\section*{Precursor-mediated reaction probability for proton transfer}

\subsection*{The model and its premises}

We model the water half-cycle of thermal atomic layer deposition (ALD) of alumina as two consecutive steps. A water molecule is first trapped intact on an aluminium atom that carries a methyl group, forming an adduct. The adduct then either releases the water molecule or transfers one of its protons to the methyl group, which leaves as methane:
\begin{equation}
\mathrm{Al{-}CH_3 + H_2O(g)}
\;\underset{k_d}{\overset{k_a}{\rightleftharpoons}}\;
\mathrm{H_2O{\cdot}Al{-}CH_3}
\;\xrightarrow{\;k_r\;}\;
\mathrm{Al{-}OH + CH_4(g)} .
\label{eq:scheme}
\end{equation}
The word ``precursor'' in ``precursor-mediated'' denotes this trapped state, which precedes the reaction. The reaction probability $s$ is defined as the probability that a water molecule striking an unreacted, unoccupied site goes on to transfer a proton there. The derivation rests on five premises.

\begin{enumerate}
\item The surface has $n_0$ identical, independent sites per unit area, each with one methyl group at the start. A site is free, holds an adduct, or has reacted. The fractions of sites in these states are $\theta$, $a$ and $q$, with $\theta+a+q=1$.
\item The water vapour is an ideal gas of molecular mass $m$ with a Maxwell velocity distribution. Its partial pressure at the surface is $p$. Gas and surface share a temperature $T$ that is constant during a pulse and the following purge.
\item An arriving molecule strikes a free site with probability $\theta$ and is then trapped with probability $s_{\mathrm{trap}}$, which is independent of temperature and coverage. Every other arriving molecule returns to the gas without effect. Adducts do not move between sites.
\item An adduct desorbs with probability $k_d$ per unit time and transfers a proton with probability $k_r$ per unit time, whatever its age. Both rate constants have the Arrhenius form
\begin{equation}
k_d=A_d\exp\!\left(-\frac{E_d}{RT}\right),\qquad
k_r=A_r\exp\!\left(-\frac{E_r}{RT}\right),
\label{eq:arrhenius}
\end{equation}
with positive, temperature-independent prefactors $A_d$, $A_r$ and activation energies $E_d$, $E_r$.
\item Proton transfer is irreversible, and no other process creates or removes methyl groups.
\end{enumerate}

Both activation energies are molar quantities measured from the adduct state. The gas constant is $R=N_Ak_B$, where $N_A$ is the Avogadro constant and $k_B$ the Boltzmann constant. All three rate constants in Eq.~\eqref{eq:scheme} have the dimension of inverse time, because $k_a$ includes the water pressure.

\subsection*{Step 1: arrival and trapping}

By premise 2 the gas contains $p/(k_BT)$ molecules per unit volume. Molecules whose velocity component toward the surface is $v>0$ arrive on unit area at a rate equal to their number density times $v$. Summing over the Maxwell distribution of $v$ gives the impingement flux,
\begin{equation}
\Phi=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;
\exp\!\left(-\frac{mv^2}{2k_BT}\right)dv
=\frac{p}{\sqrt{2\pi mk_BT}} .
\label{eq:flux}
\end{equation}
By premise 3, adducts form at the rate $s_{\mathrm{trap}}\Phi\theta$ per unit area. That area holds $n_0\theta$ free sites, so the trapping rate per free site is
\begin{equation}
k_a=\frac{s_{\mathrm{trap}}\Phi}{n_0}.
\label{eq:ka}
\end{equation}

\subsection*{Step 2: the fate of one adduct}

Let $S(t)$ be the probability that an adduct still exists a time $t$ after it formed. By premise 4 it disappears during the next interval $dt$ with probability $(k_d+k_r)\,dt$. With the abbreviation $k=k_d+k_r$ and the initial value $S(0)=1$,
\begin{equation}
\frac{dS}{dt}=-kS,\qquad S(t)=e^{-kt}.
\label{eq:survival}
\end{equation}
The mean lifetime of the adduct is the integral of $S$ over all ages, which is $1/k$.

To react between the ages $t$ and $t+dt$, the adduct must survive until $t$ and then transfer its proton, an event of probability $S(t)\,k_r\,dt$. Adding up all ages gives the probability $P_r$ of reaction, and the same argument with $k_d$ gives the probability $P_d$ of desorption:
\begin{equation}
P_r=\int_0^\infty k_re^{-kt}\,dt=\frac{k_r}{k_d+k_r},\qquad
P_d=\frac{k_d}{k_d+k_r}=1-P_r .
\label{eq:branch}
\end{equation}
Both probabilities are fixed by the ratio of the two rate constants. From Eq.~\eqref{eq:arrhenius} this ratio is
\begin{equation}
\rho=\frac{k_d}{k_r}=\frac{A_d}{A_r}\exp\!\left(\frac{\Delta E}{RT}\right),
\qquad \Delta E=E_r-E_d ,
\label{eq:rho}
\end{equation}
so that $P_r=1/(1+\rho)$ and $P_d=\rho/(1+\rho)$. Each trapping event is an independent trial with success probability $P_r$. A site therefore traps on average $1/P_r=1+\rho$ molecules, the last of which reacts.

\subsection*{Step 3: the steady reaction probability}

Counting the gains and losses of each state in Eq.~\eqref{eq:scheme} gives the rate equations
\begin{equation}
\frac{d\theta}{dt}=-k_a\theta+k_da,\qquad
\frac{da}{dt}=k_a\theta-ka,\qquad
\frac{dq}{dt}=k_ra .
\label{eq:rates}
\end{equation}
Their right-hand sides add to zero, so the sum $\theta+a+q$ stays equal to one. We call the adduct population steady when its formation balances its loss, $da/dt=0$. The second rate equation then gives
\begin{equation}
a=\frac{k_a}{k}\,\theta .
\label{eq:steady}
\end{equation}
The number of proton transfers per unit area and time is $n_0k_ra$. Inserting Eq.~\eqref{eq:steady} and then Eq.~\eqref{eq:ka} turns it into $s_{\mathrm{trap}}P_r\Phi\theta$. Molecules strike free sites at the rate $\Phi\theta$ per unit area, and the quotient of these two rates is the steady reaction probability:
\begin{equation}
\boxed{\;s=s_{\mathrm{trap}}P_r
=\frac{s_{\mathrm{trap}}}{1+\dfrac{A_d}{A_r}\exp\!\left(\dfrac{E_r-E_d}{RT}\right)}\;}
\label{eq:s}
\end{equation}
This is the probability of being trapped multiplied by the probability, found in Step 2, that a trapped molecule reacts. It lies between zero and $s_{\mathrm{trap}}$ and does not depend on the pressure. Referred to all arriving molecules, including those that strike occupied or reacted sites, the steady probability is $s\theta$.

The four Arrhenius parameters enter Eq.~\eqref{eq:s} through the ratio $A_d/A_r$ and the difference $E_r-E_d$. Raising both activation energies by the same amount leaves $s(T)$ unchanged. Knowledge of $s(T)$ alone therefore cannot determine the proton-transfer barrier $E_r$.

\subsection*{Step 4: the same probability for a finite pulse}

A water pulse consumes free sites, so the balance in Eq.~\eqref{eq:steady} is not maintained throughout it. To treat the pulse without that balance, define
\begin{equation}
w=q+P_ra ,
\label{eq:w}
\end{equation}
the fraction of sites that have reacted plus the fraction whose present adduct will react. Differentiate this definition, insert Eq.~\eqref{eq:rates} and use $P_rk=k_r$. The terms in $a$ cancel:
\begin{equation}
\frac{dw}{dt}=k_ra+P_r\,(k_a\theta-ka)=\kappa\theta,
\qquad \kappa=P_rk_a=\frac{s\Phi}{n_0}.
\label{eq:dw}
\end{equation}
This step holds for a time-dependent pressure, since $P_r$ does not contain $p$.

We define a complete purge as a period with $p=0$ that lasts until the adducts are gone. During it $w$ stays constant by Eq.~\eqref{eq:dw}, while $a$ decays as $e^{-kt}$, so $q$ approaches the value that $w$ had at the end of the pulse. For a surface that starts with $\theta=1$ and receives a pulse of duration $t_p$, integration of Eq.~\eqref{eq:dw} gives
\begin{equation}
n_0\,q_{\mathrm{final}}=s\int_0^{t_p}\Phi\,\theta\,dt .
\label{eq:count}
\end{equation}
The left side counts the proton transfers per unit area, and the integral counts the molecules that struck free sites. Their ratio is the $s$ of Eq.~\eqref{eq:s} for any pulse shape, whether or not the adduct population was steady.

\subsection*{Step 5: the apparent activation energy}

The apparent activation energy is defined by the local slope of an Arrhenius plot of $s$:
\begin{equation}
E_{\mathrm{app}}=-R\,\frac{d\ln s}{d(1/T)}=RT^2\,\frac{d\ln s}{dT}.
\label{eq:def}
\end{equation}
With this sign convention a positive value means that heating increases $s$. Equation~\eqref{eq:s} gives $\ln s=\ln s_{\mathrm{trap}}-\ln(1+\rho)$, and Eq.~\eqref{eq:rho} gives $d\ln\rho/dT=-\Delta E/(RT^2)$. Since $s_{\mathrm{trap}}$ is constant by premise 3, the chain rule yields
\begin{equation}
\frac{d\ln s}{dT}=-\frac{\rho}{1+\rho}\,\frac{d\ln\rho}{dT}
=\frac{\rho}{1+\rho}\,\frac{\Delta E}{RT^2}.
\label{eq:chain}
\end{equation}
Multiplying by $RT^2$ gives
\begin{equation}
\boxed{\;E_{\mathrm{app}}=\frac{\rho}{1+\rho}\,(E_r-E_d)=P_d\,(E_r-E_d)\;}
\label{eq:eapp}
\end{equation}
The apparent activation energy is thus the difference of the two barriers, weighted by the probability of desorption. Because $0<P_d<1$, it has the sign of $E_r-E_d$ at every temperature.

\paragraph{Reaction dominates.}
For $\rho\ll1$ nearly every adduct reacts. Then $s$ tends to $s_{\mathrm{trap}}$ and $E_{\mathrm{app}}$ tends to zero, whatever the height of the proton-transfer barrier.

\paragraph{Desorption dominates.}
For $\rho\gg1$ we drop the one in the denominator of Eq.~\eqref{eq:s} and obtain a simple Arrhenius law:
\begin{equation}
s\simeq s_{\mathrm{trap}}\,\frac{A_r}{A_d}\exp\!\left(-\frac{E_r-E_d}{RT}\right),
\qquad E_{\mathrm{app}}\simeq E_r-E_d .
\label{eq:limit}
\end{equation}
This form of $s$ equals $s_{\mathrm{trap}}/\rho$ and so exceeds the full expression by the factor $1+1/\rho$. By Eq.~\eqref{eq:eapp}, the magnitude of $E_{\mathrm{app}}$ falls short of $|E_r-E_d|$ by the fraction $P_r=1/(1+\rho)$.

\paragraph{Why the value can be negative.}
When desorption dominates, Eq.~\eqref{eq:steady} reduces to $a\simeq k_a\theta/k_d$. At fixed flux and fixed $\theta$, the adduct population then varies as $\exp(+E_d/RT)$ and shrinks on heating. Each adduct reacts at a rate proportional to $\exp(-E_r/RT)$, which grows on heating. The reaction rate is the product of the two. For $E_r<E_d$ the loss of population outweighs the faster transfer, so $s$ falls although both $k_d$ and $k_r$ rise.

Suppose in addition that trapping has no barrier and that the activation energies are identified with barrier heights along the reaction path. The adduct then lies $E_d$ below the separated molecule and surface, and the top of the transfer barrier lies $E_r$ above the adduct. In this picture a negative $E_r-E_d$ means that the top of the barrier lies below the energy of the separated reactants.

\paragraph{When desorption dominates despite its higher barrier.}
For $E_r<E_d$ the exponential in Eq.~\eqref{eq:rho} is smaller than one, so $\rho>1$ requires $A_d>A_r$. Under these two conditions, setting $\ln\rho=0$ gives the crossover temperature
\begin{equation}
T_\times=\frac{E_d-E_r}{R\ln(A_d/A_r)} .
\label{eq:cross}
\end{equation}
At $T_\times$ half of the adducts react and $E_{\mathrm{app}}=\Delta E/2$. Above $T_\times$ desorption is the more probable exit.

\subsection*{Step 6: from reaction probability to pulse time}

Consider a pulse of constant pressure on a surface that starts with $\theta=1$. The fraction of methyl groups that would remain if the pulse ended at time $t$ and a complete purge followed is
\begin{equation}
u(t)=1-w=\theta+P_d\,a .
\label{eq:udef}
\end{equation}
Its initial value is $u(0)=1$, and Eq.~\eqref{eq:dw} gives the initial slope $-\kappa$. The first two rate equations in Eq.~\eqref{eq:rates} are now linear with constant coefficients. Solutions proportional to $e^{-\lambda t}$ exist when $(k_a-\lambda)(k-\lambda)-k_ak_d=0$, that is, when
\begin{equation}
f(\lambda)=\lambda^2-(k_a+k)\lambda+k_ak_r=0 .
\label{eq:char}
\end{equation}
Using $k_ak_r=\kappa k$, we find $f(\kappa)=\kappa(\kappa-k_a)$, which is negative because $\kappa=P_rk_a<k_a$. The parabola $f$ therefore has two distinct real roots, one on each side of $\kappa$:
\begin{equation}
\lambda_\pm=\frac{1}{2}\left[k_a+k\pm\sqrt{(k_a+k)^2-4k_ak_r}\,\right].
\label{eq:roots}
\end{equation}
Their sum $k_a+k$ and their product $\kappa k$ are positive, so both roots are positive. The combination of the two exponentials that has the required initial value and slope is
\begin{equation}
u(t)=\frac{(\lambda_+-\kappa)\,e^{-\lambda_-t}+(\kappa-\lambda_-)\,e^{-\lambda_+t}}{\lambda_+-\lambda_-}.
\label{eq:u}
\end{equation}
It decays to zero, so the half-cycle is self-limiting at $n_0$ proton transfers per unit area.

Two bounds connect this curve to $s$. First, $\theta\le u$ by Eq.~\eqref{eq:udef}, so $du/dt=-\kappa\theta\ge-\kappa u$ and hence $u\ge e^{-\kappa t}$. Second, the two weights in Eq.~\eqref{eq:u} are positive and add to one, so $u\le e^{-\lambda_-t}$. The sum of the roots gives $\lambda_+<k_a+k$, and their product then gives $\lambda_->\kappa k/(k_a+k)$. Together these inequalities read
\begin{equation}
e^{-\kappa t}\le u(t)\le\exp\!\left(-\frac{\kappa t}{1+\varepsilon}\right),
\qquad \varepsilon=\frac{k_a}{k}.
\label{eq:bounds}
\end{equation}
By Eq.~\eqref{eq:steady}, $\varepsilon$ is the steady ratio of occupied to free sites. Taking logarithms, the pulse time $t_p$ that leaves a chosen methyl fraction $u_*$ satisfies
\begin{equation}
t_0\le t_p\le(1+\varepsilon)\,t_0,\qquad
t_0=\frac{1}{\kappa}\ln\frac{1}{u_*}
=\frac{n_0\sqrt{2\pi mk_BT}}{s\,p}\,\ln\frac{1}{u_*}.
\label{eq:time}
\end{equation}
For $\varepsilon\ll1$ the two-step mechanism therefore saturates like a single step of probability $s$, and the required exposure $p\,t_p$ is inversely proportional to $s$.

At fixed pressure the flux in Eq.~\eqref{eq:flux} varies as $T^{-1/2}$. The saturation rate $\kappa=s\Phi/n_0$ thus has its own apparent activation energy,
\begin{equation}
E_\kappa=RT^2\left(\frac{\partial\ln\kappa}{\partial T}\right)_{p}
=E_{\mathrm{app}}-\frac{RT}{2}.
\label{eq:ekappa}
\end{equation}
A negative $E_{\mathrm{app}}$ makes $E_\kappa$ negative as well, so that heating at fixed pressure lengthens $t_0$.

\subsection*{Numerical illustration: water on methyl-covered alumina}

Take a methyl-covered alumina surface at $100\,^{\circ}\mathrm{C}$, or $T=373.15$~K, exposed to water of molecular mass $18$~amu at $p=10$~Pa. The target is a remaining methyl fraction $u_*=0.01$. The following parameters are assumed, and the results belong to the model they define:
\begin{itemize}
\item a site density $n_0=5\ \mathrm{nm^{-2}}$ and a trapping probability $s_{\mathrm{trap}}=0.5$;
\item for desorption, $A_d=1 \times 10^{15}\ \mathrm{s^{-1}}$ and $E_d=60$~kJ/mol;
\item for proton transfer, $A_r=1 \times 10^{12}\ \mathrm{s^{-1}}$, with $E_r=50$~kJ/mol in case I and $E_r=70$~kJ/mol in case II.
\end{itemize}
The two cases place the transfer barrier below and above the desorption barrier. In both, $RT=3.10$~kJ/mol, and Eq.~\eqref{eq:flux} gives $\Phi=3.21 \times 10^{23}\ \mathrm{m^{-2}\,s^{-1}}$. Equations~\eqref{eq:ka} and \eqref{eq:arrhenius} give $k_a=3.21 \times 10^{4}\ \mathrm{s^{-1}}$ and $k_d=3.99 \times 10^{6}\ \mathrm{s^{-1}}$. The table lists the quantities that depend on $E_r$, with $t_p$ found by solving $u(t_p)=u_*$ in Eq.~\eqref{eq:u}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Case I & Case II \\
\hline
$E_r-E_d$ (kJ/mol) & $-10.00$ & $10.00$ \\
$k_r$ ($\mathrm{s^{-1}}$) & $1.00 \times 10^{5}$ & $159$ \\
Adduct lifetime $1/k$ (ns) & $244$ & $250$ \\
$\rho$ & $39.8$ & $2.51 \times 10^{4}$ \\
$s$ & $0.0122$ & $1.99 \times 10^{-5}$ \\
$E_{\mathrm{app}}$ (kJ/mol) & $-9.76$ & $10.00$ \\
$E_\kappa$ (kJ/mol) & $-11.31$ & $8.45$ \\
$\kappa$ ($\mathrm{s^{-1}}$) & $787$ & $1.28$ \\
$\varepsilon$ & $0.00786$ & $0.00805$ \\
$t_0$ (ms) & $5.849$ & $3597$ \\
$t_p$ (ms) & $5.893$ & $3626$ \\
\hline
\end{tabular}
\end{center}

Desorption dominates in both cases, and $t_p$ exceeds $t_0$ by less than one percent. In case I the surface is above the crossover temperature $T_\times=174$~K, and a site traps on average $40.8$ molecules to achieve one proton transfer. The magnitude of $E_{\mathrm{app}}$ is then $2.4$ percent below the limiting value in Eq.~\eqref{eq:limit}.

The two regimes of Step 5 appear in an Arrhenius plot of Eq.~\eqref{eq:s}, drawn for both cases with $s_{\mathrm{trap}}=0.5$ and the prefactors and activation energies held at their assumed values. In case I, $s$ is close to $s_{\mathrm{trap}}$ at temperatures well below $T_\times=174$~K and falls on heating (toward the left), approaching the straight line of Eq.~\eqref{eq:limit} above $T_\times$. In case II desorption dominates over the whole range, and $s$ rises on heating along a nearly straight line of the opposite slope.

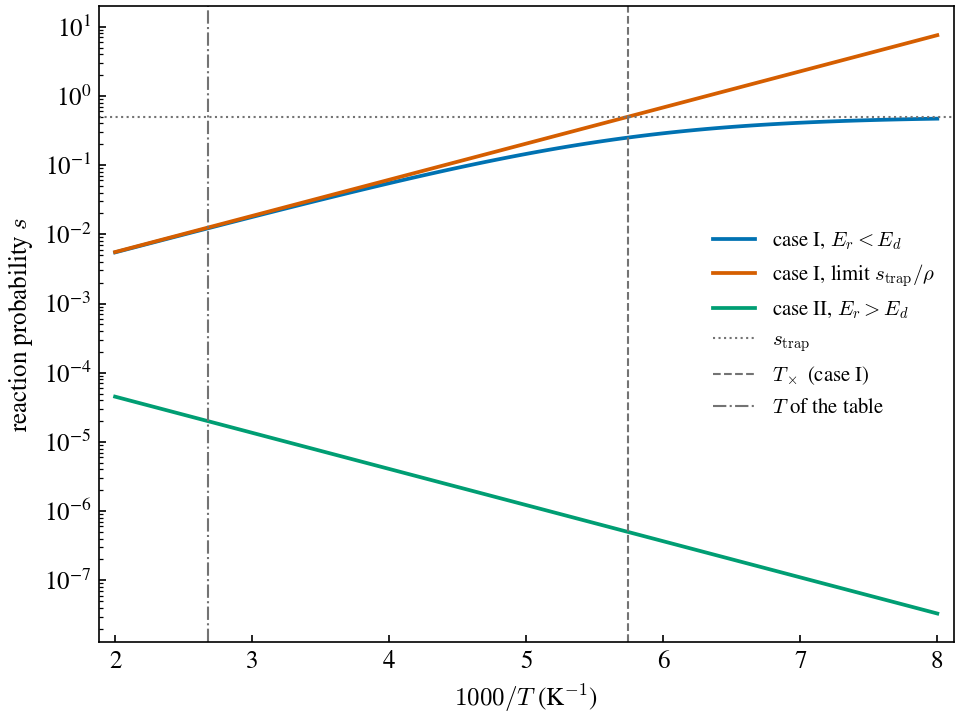

Heating to $150\,^{\circ}\mathrm{C}$ at the same pressure multiplies $k_d$ by $9.83$. In case II it multiplies $k_r$ by the larger factor $14.4$, and $s$ rises to $2.91 \times 10^{-5}$. In case I it multiplies $k_r$ by the smaller factor $6.71$, so $s$ falls from $0.0122$ to $0.00843$ and $t_0$ grows from $5.85$~ms to $9.04$~ms. In case I the hotter surface thus needs the longer water pulse, although the rate constant for proton transfer has increased.